# How does the failure power of a base–collector junction respond when one condition is changed?

## Question

I am modelling the base–collector junction of a silicon power bipolar transistor under a rectangular power pulse of 5 µs. The junction has an area of 1 mm² and starts at 300 K, and I assume that it fails when its hottest point reaches 900 K. The Wunsch–Bell law gives the failure power $P$ as

$$\frac{P}{A}=\Delta T\sqrt{\frac{\pi k\rho c}{\tau}},$$

where $A$ is the area, $\Delta T$ the rise to failure, $k$ the thermal conductivity, $\rho c$ the heat capacity per volume and $\tau$ the pulse length.

Which way, and how far, does the failure power move if I change one of the following?

1. The pulse is longer.
2. The transistor starts hot.
3. The conductivity is lower.
4. The pulse is a ramp.
5. A surface or a heat sink lies close to the junction.
6. The heat is released over a depletion layer of finite width.
7. The current crowds into a small spot.

I would like an argument for each answer first, and then a calculation to check it.

## Answer

The pulse heats a layer whose thickness grows as the square root of time, and the junction fails when that layer has taken up enough energy. Changes 1 to 3 alter a parameter of the law. Changes 4 to 7 alter one of its premises, so we need the temperature field behind it.

### Premises and reference case

Write $C=\rho c$ and $D=k/C$. Let $P$ be the power dissipated in the junction, $q=P/A$, and $\theta$ the rise above the uniform starting temperature $T_0$. The premises are:

- Heat moves by conduction, with constant $k$ and $C$.
- The power is constant during the pulse and is released uniformly on the plane $x=0$, whose edges are ignored.
- The semiconductor extends without limit on both sides of that plane.
- Failure occurs when the largest $\theta$ reaches $\Delta T=T_f-T_0$, where $T_f$ is the failure temperature.

A unit of energy per area, released on the plane, produces after a time $s$ the rise

$$G(x,s)=\frac{e^{-x^2/4Ds}}{2\sqrt{\pi kCs}}. \tag{1}$$

This function solves $C\,\partial_sG=k\,\partial_x^2G$ and conserves the energy, since $C\int G\,dx=1$. Adding up heat of all ages $s$ from $0$ to $t$, with the substitution $s=tv^2$, gives

$$\theta(x,t)=q\int_0^t G\,ds=q\sqrt{\frac{t}{\pi kC}}\;f\!\left(\frac{|x|}{2\sqrt{Dt}}\right), \tag{2}$$

$$f(u)=\int_0^1e^{-u^2/v^2}\,dv=e^{-u^2}-\sqrt\pi\,u\,\operatorname{erfc}u. \tag{3}$$

Here $f(0)=1$ and $f'(u)=-\sqrt\pi\operatorname{erfc}u$, so $f$ falls steadily towards zero and is convex. The temperature gradient next to the plane has magnitude $q/2k$: half of the power flows each way. The junction is the hottest plane, and setting $\theta(0,\tau)=\Delta T$ gives your formula,

$$P=A\,\Delta T\sqrt{\frac{\pi kC}{\tau}}. \tag{4}$$

For reasoning, rewrite it as an energy balance:

$$E=P\tau=CA\ell\,\Delta T,\qquad \ell=\sqrt\pi\,L,\qquad L=\sqrt{D\tau}. \tag{5}$$

The failure energy $E$ is the energy that would raise a layer of thickness $\ell$, half on each side of the junction, uniformly by $\Delta T$.

For $k$ I take the compiled value for silicon, 130 W/(m K) (Ioffe Institute, temperature not stated), and hold it constant. For $C$ I take an assumed 1.7 J/(cm³ K). Because $C$ and $T_f$ are assumed, the results below belong to this model. With $\Delta T$ = 600 K, the reference case has

- diffusivity $D$ = 0.765 cm²/s,
- diffusion length $L$ = 19.6 µm and heated thickness $\ell$ = 34.7 µm,
- failure power $P_0$ = 7.07 kW and failure energy $E_0$ = 35.4 mJ.

### 1. A pulse four times as long

**Reasoning.** In four times the time, heat spreads twice as far. Twice as much material must be heated, so the failure energy doubles. That energy arrives over four times the duration, so the failure power halves.

**Calculation.** For $\tau$ = 20 µs, equation (4) gives 3.54 kW and an energy of 70.7 mJ. Power and energy respond in opposite directions:

$$P\propto\tau^{-1/2},\qquad E\propto\tau^{1/2}.$$

### 2. A hot start

**Reasoning.** The thickness $\ell$ does not contain $T_0$. Preheating uses up part of the allowed rise and leaves the heated volume unchanged. A start at 400 K removes one sixth of $\Delta T$, so it should remove one sixth of the failure power.

**Calculation.** With $\Delta T$ = 500 K, equation (4) gives 5.89 kW. The slope is $\partial P/\partial T_0=-P/\Delta T$, a loss of 11.8 W per kelvin.

If the power is held fixed, solving (4) for the time to failure gives

$$t_f=\pi kC\left(\frac{A\,\Delta T}{P}\right)^2. \tag{6}$$

The time responds quadratically to $\Delta T$. At the power $P_0$, the preheated junction fails after 3.47 µs instead of 5 µs.

### 3. Half the conductivity

**Reasoning.** The conductivity enters (5) through $\ell\propto\sqrt{k}$. Halving it thins the heated layer by a factor $\sqrt2$, and the failure power falls by the same factor.

**Calculation.** Equation (4) gives 5.00 kW, a loss of 29.3 percent.

Halving $C$ instead gives the same power by a different route: the layer becomes thicker by $\sqrt2$, but each unit of its volume stores half as much. For small changes, the logarithmic derivative of (4) collects all the responses so far:

$$\frac{\delta P}{P}=\frac{\delta A}{A}+\frac{\delta T_f-\delta T_0}{\Delta T}+\frac12\left(\frac{\delta k}{k}+\frac{\delta C}{C}-\frac{\delta\tau}{\tau}\right). \tag{7}$$

### 4. A ramp instead of a rectangle

Compare pulses of equal length and equal energy, so that a ramp to or from zero has a peak of twice its mean power.

**Reasoning.** By (1), heat of age $s$ contributes to the junction temperature with weight $s^{-1/2}$, so recent heat counts most. A rising ramp delivers its energy late and should fail at a lower mean power. At the end of the pulse the mean age of its heat is $\tau/3$, against $\tau/2$ for the rectangle. This suggests a power ratio near $\sqrt{2/3}$ = 0.816.

For a falling ramp two effects compete. The power is high at first, but it is dropping while the heat accumulates. We expect a smaller change and leave its sign to the calculation.

**Calculation.** Superposition gives $\theta(0,t)=\int_0^t q(t-s)\,G(0,s)\,ds$, where $q(t-s)$ is the power per area at the time $t-s$. With mean value $\bar q$, the rising ramp is $2\bar q\,t/\tau$ and the falling ramp is $2\bar q\,(1-t/\tau)$. For $t\le\tau$ they produce

$$\theta_{\rm rise}=\frac{2\bar q}{\sqrt{\pi kC}}\,\frac{2t^{3/2}}{3\tau},\qquad \theta_{\rm fall}=\frac{2\bar q}{\sqrt{\pi kC}}\left(t^{1/2}-\frac{2t^{3/2}}{3\tau}\right). \tag{8}$$

After the pulse every contribution decays, so the maxima lie within it. The rising ramp peaks at $t=\tau$, at $4/3$ of the rectangle's rise. The falling ramp peaks at $t=\tau/2$, at $2\sqrt2/3$ of it.

The mean failure powers are therefore $\tfrac34P_0$ = 5.30 kW and $3P_0/(2\sqrt2)$ = 7.50 kW. Reversing the rising ramp in time raises its failure energy by a factor $\sqrt2$.

### 5. A boundary near the junction

Let the semiconductor end at a plane an assumed distance $d$ = 10 µm from the junction, and remain unbounded on the other side.

**Reasoning.** An insulated surface cuts one half of the heated layer from $\ell/2$ down to $d$, so the failure power falls. For $d<\ell/2$, equation (5) suggests the ratio $(d+\ell/2)/\ell$ = 0.789.

An ideal heat sink, held at $T_0$, drains heat and raises the failure power. Estimate the flow to it by the steady value $kA\,\Delta T/d$, and add $P_0/2$ for the unbounded side. This suggests the ratio $\tfrac12+L/(\sqrt\pi\,d)$ = 1.60.

**Calculation.** Place an image source at distance $2d$ from the junction. An image of the same sign makes the flux vanish at the boundary, and one of opposite sign makes $\theta$ vanish there. In both cases the junction temperature rises monotonically, so by the maximum principle for the heat equation the source-free regions beside it are no hotter. Equation (2) then gives

$$\frac{P}{P_0}=\frac{1}{1\pm f(d/L)}, \tag{9}$$

with the upper sign for the insulated surface. Here $f(d/L)$ = 0.344, so the ratio is 0.744 for the insulated surface and 1.52 for the sink.

As $d\to0$, the insulated case tends to $P_0/2$, because all the power must then flow to one side. At the other extreme, $f$ drops below $1/100$ once its argument exceeds 1.61. A boundary of either kind farther away than 31.4 µm changes the junction's rise by less than 1 percent. At a fixed starting temperature, replacing an insulated face at such a distance by an ideal sink therefore gains at most about 2 percent in failure power.

### 6. A source of finite width

Spread the same power uniformly over a depletion layer of assumed width $w$ = 20 µm, with the same $k$ and $C$ inside and outside it.

**Reasoning.** The heat now starts out partly spread, so the peak is lower and the failure power higher. Near a source sheet the temperature falls with slope $q/2k$, and the sheets lie on average $w/4$ from the midplane. The peak should drop by about $qw/8k$, which is a fraction

$$\varepsilon=\frac{\sqrt\pi\,w}{8L}$$

of the reference rise. With $\varepsilon$ = 0.227, the predicted power ratio is $1/(1-\varepsilon)$ = 1.29.

**Calculation.** A Gaussian averaged over a window is largest when the window is centred on it, so the midplane is hottest. Averaging (2) over the source, with $b=w/4L$, gives

$$\frac{P}{P_0}=\frac1{g(b)},\qquad g(b)=\frac1b\int_0^bf(u)\,du=\frac{\sqrt\pi}{4b}\operatorname{erf}b+\frac{e^{-b^2}}{2}-\frac{\sqrt\pi}{2}\,b\operatorname{erfc}b. \tag{10}$$

For $b$ = 0.256 the ratio is 1.26. It lies below the estimate because the convex function $f$ lies above its tangent $1-\sqrt\pi\,u$, which makes $g\ge1-\varepsilon$.

The width also changes the response to pulse length. For $w\gg L$, $g\to\sqrt\pi/4b$ and $P\to CAw\,\Delta T/\tau$: the layer heats without loss, and the failure energy no longer depends on $\tau$. At the assumed width, a pulse four times as long multiplies the failure power by 0.446, which lies between this limit's $1/4$ and the thin source's $1/2$.

### 7. Current crowding

Confine the power uniformly to a thin disc of assumed radius $a$ = 30 µm in the junction plane.

**Reasoning.** By (5), the failure power is proportional to the heated area. Scaling $P_0$ by $\pi a^2/A$ gives 20.0 W. The ratio $a/L$ is 1.53, so heat also has time to escape sideways from the centre. The failure power should therefore lie somewhat above this estimate.

**Calculation.** In three dimensions, the response to a point release is (1) multiplied by the lateral Gaussian $e^{-r^2/4Ds}/(4\pi Ds)$, where $r$ is the distance in the plane. Its integral over the disc is largest at the centre, where it equals $1-e^{-a^2/4Ds}$. The time integral then has the same form as (2), and

$$P=\frac{\pi a^2}{A}\,\frac{P_0}{1-f(a/2L)}. \tag{11}$$

Sideways flow contributes a factor of 1.22, giving 24.3 W. This is lower than $P_0$ by a factor of 291.

For $a\ll L$, the expansion $1-f(u)\approx\sqrt\pi\,u$ turns (11) into $P=2\pi ka\,\Delta T$. In that limit the failure power no longer depends on the pulse length.

### The responses side by side

| Change | Predicted $P/P_0$ | Calculated $P/P_0$ | Mean failure power (kW) |
|---|---|---|---|
| None | 1 | 1 | 7.07 |
| Pulse four times as long | $1/2$ | 0.500 | 3.54 |
| Start at 400 K | $5/6$ | 0.833 | 5.89 |
| Conductivity halved | $1/\sqrt2$ | 0.707 | 5.00 |
| Rising ramp | 0.816 | 0.750 | 5.30 |
| Falling ramp | near 1 | 1.06 | 7.50 |
| Insulated surface at 10 µm | 0.789 | 0.744 | 5.26 |
| Ideal sink at 10 µm | 1.60 | 1.52 | 10.8 |
| Source width 20 µm | 1.29 | 1.26 | 8.89 |
| Disc of radius 30 µm | above 0.00283 | 0.00344 | 0.0243 |

Equations (9) to (11) also say what "thick", "thin" and "planar" mean for this model at 5 µs. Taken one at a time, each geometric premise holds to 1 percent in the peak rise if a single boundary, with the other side unbounded, is more than 31.4 µm away, the source is narrower than 0.883 µm, and its radius exceeds 62.8 µm. The full junction, taken as a disc, has a radius of 564 µm and meets the last condition. All three limits are fixed multiples of $L$, so they scale as $\sqrt\tau$.

The wide source leaves the Wunsch–Bell line at short pulses, while the two boundaries and the disc leave it at long ones. The curves give the failure power per source area against pulse length, from (4) and (9) to (11), with $\Delta T$ = 600 K, $d$ = 10 µm, $w$ = 20 µm and $a$ = 30 µm held fixed. As the pulse shortens, the wide source steepens towards $\tau^{-1}$; as it lengthens, the sink and the disc level off, and the insulated case approaches half the Wunsch–Bell value.

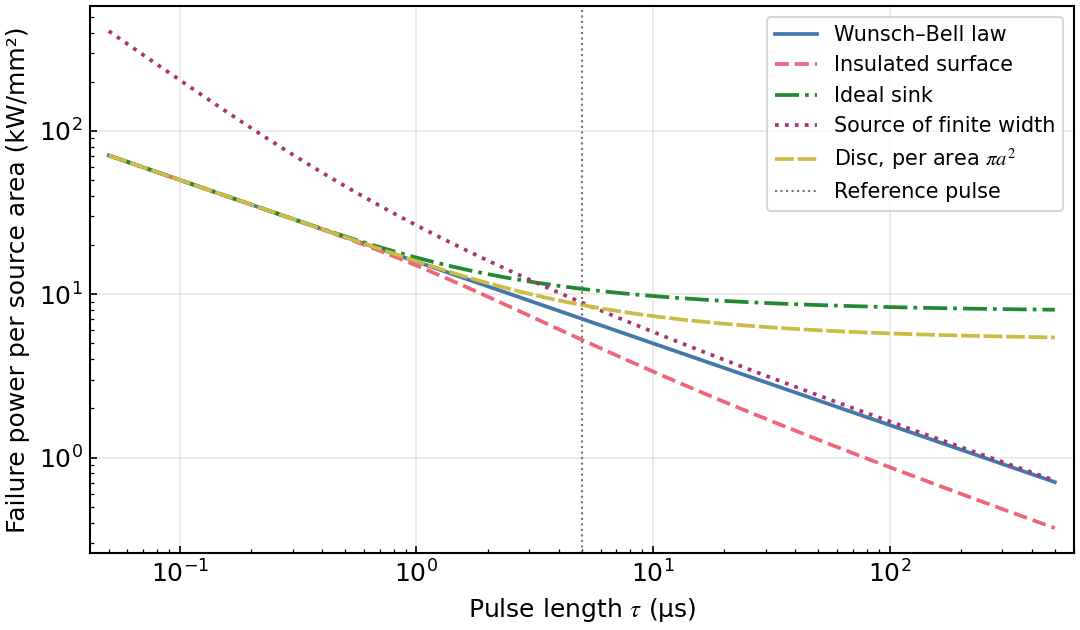

